# Stage boundaries in the Safran model of staging

In a staged crystal, filled galleries repeat at regular intervals along the stacking axis. This guide finds the chemical potential at which one pure stage gives way to the next. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Number the galleries by $i$ and let $\sigma_i$, between 0 and 1, be the fraction of occupied sites in gallery $i$. All galleries have the same number of sites. Energies are quoted per in-plane site, and the chemical potential $\mu$ of the guest is measured from the energy of an isolated guest in the host. At $T=0$ there is no entropy term, and the grand energy of the stack is

$$
\Omega=\sum_i\left(-\mu\,\sigma_i-\frac{U_0}{2}\sigma_i^2\right)+\frac12\sum_{i\neq j}\frac{V_0}{|i-j|^{a}}\,\sigma_i\sigma_j .
$$

Here $U_0>0$ is the in-plane attraction, $V_0>0$ sets the interlayer repulsion, and $a>1$, so that the repulsion felt by one gallery has a finite sum. The factor $\frac12$ in front of the double sum corrects for counting each pair twice.

A *pure stage* $n$ has one filled gallery in every $n$, with $n=1,2,3,\dots$ We compare the pure stages and the empty host with one another. This restriction is a premise, and Section 6 shows that it matters.

## 2. Why galleries are filled or empty

**Predict:** with all other galleries held fixed, can a half-filled gallery minimise $\Omega$?

The terms that contain $\sigma_i$ are

$$
f(\sigma_i)=(-\mu+h_i)\,\sigma_i-\frac{U_0}{2}\sigma_i^2,\qquad h_i=\sum_{j\neq i}\frac{V_0\,\sigma_j}{|i-j|^{a}} .
$$

Since $f''=-U_0<0$, the function is strictly concave. Its value at any interior point lies above the chord joining its ends, hence above the lower of the two end values. Moving $\sigma_i$ to that end lowers $\Omega$. A minimum therefore has every $\sigma_i$ equal to 0 or 1.

## 3. The grand energy of stage $n$

Pick one filled gallery of stage $n$. Its filled partners lie at distances $n,2n,3n,\dots$ on each side.

**Predict:** does the repulsion per filled gallery contain one such sum or two?

There are two sides, but each pair energy is shared between two galleries. The factors 2 and $\frac12$ cancel:

$$
\frac12\cdot 2\sum_{k=1}^{\infty}\frac{V_0}{(kn)^a}=V_0\,\zeta(a)\,n^{-a}.
$$

A filled gallery also contributes $-\mu-U_0/2$, while an empty one contributes nothing. One gallery in $n$ is filled, so the grand energy per gallery is

$$
\omega_n=\frac{1}{n}\left[-\mu-\frac{U_0}{2}+V_0\,\zeta(a)\,n^{-a}\right].
$$

Two abbreviations shorten what follows:

$$
M=\mu+\frac{U_0}{2},\qquad C=V_0\,\zeta(a),\qquad\text{so that}\qquad \omega_n=\frac{-M+C\,n^{-a}}{n}.
$$

## 4. Equal grand energies

Two stages coexist, within the comparison of pure stages, when they have the same $\omega$ at the same $\mu$ and no other pure stage lies lower. Start with the equality:

$$
\frac{-M+C\,n^{-a}}{n}=\frac{-M+C\,(n+1)^{-a}}{n+1}.
$$

**Predict:** after multiplying by $n(n+1)$, what coefficient of $M$ survives?

The multiplication gives

$$
-(n+1)M+C(n+1)n^{-a}=-nM+C\,n(n+1)^{-a}.
$$

The terms in $M$ combine to a single $M$. Its value at the boundary is

$$
M_n=C\left[(n+1)n^{-a}-n(n+1)^{-a}\right],
$$

and returning to the original symbols,

$$
\boxed{\;\mu_{n|n+1}=-\frac{U_0}{2}+V_0\,\zeta(a)\left[\frac{n+1}{n^{a}}-\frac{n}{(n+1)^{a}}\right]\;}
$$

## 5. No other pure stage lies lower

Equality of two energies is not yet coexistence, because a third stage might lie below both. Let $x=1/n$ be the filled fraction of the galleries. Then $\omega_n$ is the value at $x=1/n$ of

$$
\omega(x)=-Mx+C\,x^{a+1},\qquad \omega''(x)=a(a+1)\,C\,x^{a-1}>0\quad(x>0).
$$

The empty host is the point $x=0$, where $\omega=0$.

**Predict:** if a strictly convex function takes equal values at two points, where does it lie outside the interval between them?

It lies above the common value. No pure stage has a filled fraction between $1/(n+1)$ and $1/n$, so at $M=M_n$ all other pure stages, and the empty host, lie above stages $n$ and $n+1$. The boxed value is a true boundary within the comparison.

Convexity also orders the boundaries. Write $x_n=1/n$. Then

$$
M_n=C\,\frac{x_n^{a+1}-x_{n+1}^{a+1}}{x_n-x_{n+1}},
\qquad
\omega_n-\omega_{n+1}=(x_n-x_{n+1})(M_n-M).
$$

The first expression is the slope of a chord of the strictly convex function $C\,x^{a+1}$. As $n$ grows, the chord moves towards $x=0$, so $M_n$ falls, and it tends to zero. The second expression shows that stage $n$ beats stage $n+1$ when $M>M_n$. Therefore:

- stage 1 is lowest for $\mu>\mu_{1|2}$;
- stage $n\ge2$ is lowest for $\mu_{n|n+1}<\mu<\mu_{n-1|n}$;
- the empty host is lowest for $\mu\le-U_0/2$, since then $M\le0$ and every $\omega_n$ is positive.

## 6. What the restriction to pure stages does

Test the restriction on the repeating sequence filled, filled, empty.

**Predict:** at $\mu_{1|2}$, does this sequence lie above or below the two pure stages?

Each period holds two filled galleries. Partners at multiples of three contribute $2C\,3^{-a}$ per period. The remaining pairs have distances $1,4,7,\dots$ and $2,5,8,\dots$, which together are all positive integers not divisible by three, and they contribute $C(1-3^{-a})$. Hence

$$
\omega_{\rm mix}=\frac{-2M+C(1+3^{-a})}{3}.
$$

At the boundary $M_1=C(2-2^{-a})$, stage 1 has $\omega_1=C(2^{-a}-1)$. Subtracting,

$$
\omega_{\rm mix}-\omega_1=-\frac{C}{3}\left(2^{-a}-3^{-a}\right)<0 .
$$

The mixed sequence lies below. If it is admitted, stages 1 and 2 are no longer the lowest states at $\mu_{1|2}$. The boxed formula thus belongs to the comparison of pure stages stated in Section 1.

## 7. Illustration: a model of staged Ag$_x$TiS$_2$

Take a model electrode with one silver site per TiS$_2$ unit, an assumption which gives stage $n$ the composition $x=1/n$. The assumed interaction parameters are $U_0=$ 200 meV, $V_0=$ 20 meV and $a=$ 2. The results below are those of the model.

The repulsion scale is $C=V_0\,\zeta(a)=$ 32.9 meV. The boxed formula then gives:

| Boundary | Square bracket | $\mu_{n\mid n+1}$ (meV) |
|---|---:|---:|
| stages 1 and 2 | 1.75 | −42.4 |
| stages 2 and 3 | 0.528 | −82.6 |
| stages 3 and 4 | 0.257 | −91.5 |

Stage 2 occupies a window of width 40.2 meV. In its middle, at $\mu=$ −62.5 meV, the grand energies per gallery and site are:

- stage 1: −4.57 meV
- stage 2: −14.6 meV
- stage 3: −11.3 meV

Stage 2 is the lowest, as the ordering in Section 5 requires.

The grand energy per gallery and site, $\omega_n$, is plotted against $\mu$ for stages 1, 2 and 3, with $U_0=$ 200 meV, $V_0=$ 20 meV and $a=$ 2 held fixed. Each stage gives a straight line of slope $-1/n$, and the lowest line passes from stage 3 to stage 2 at $\mu_{2|3}$ and from stage 2 to stage 1 at $\mu_{1|2}$.

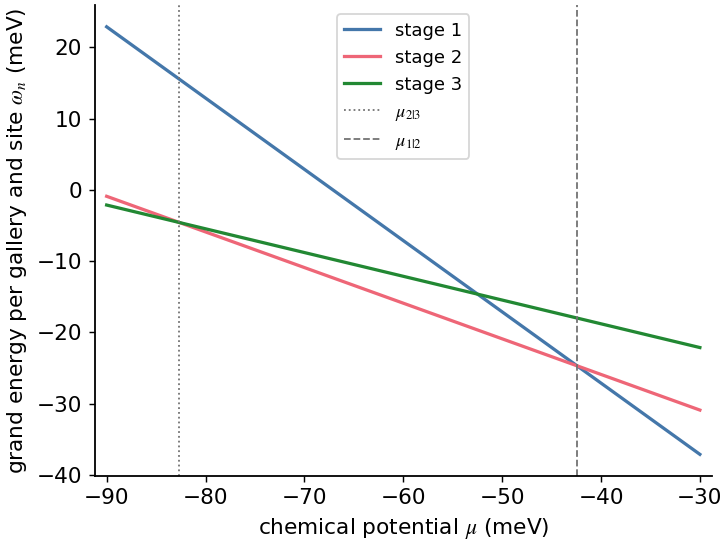

**Predict:** in a cell with a silver metal counter electrode, which boundary has the higher voltage?

Let one electron pass through the external circuit for each silver inserted. The equilibrium voltage of the insertion electrode against silver is $E=-(\mu-\mu_{\rm Ag})/e$, with $\mu_{\rm Ag}$ the chemical potential of silver metal on the same energy scale. A lower $\mu$ means a higher voltage, so the boundary between stages 2 and 3 lies above that between stages 1 and 2 by

$$
E_{2|3}-E_{1|2}=\frac{\mu_{1|2}-\mu_{2|3}}{e},
$$

which is 40.2 mV. Both $U_0$ and $\mu_{\rm Ag}$ cancel in this difference: within the comparison of pure stages, the spacing of the voltage plateaus is set by the interlayer repulsion alone.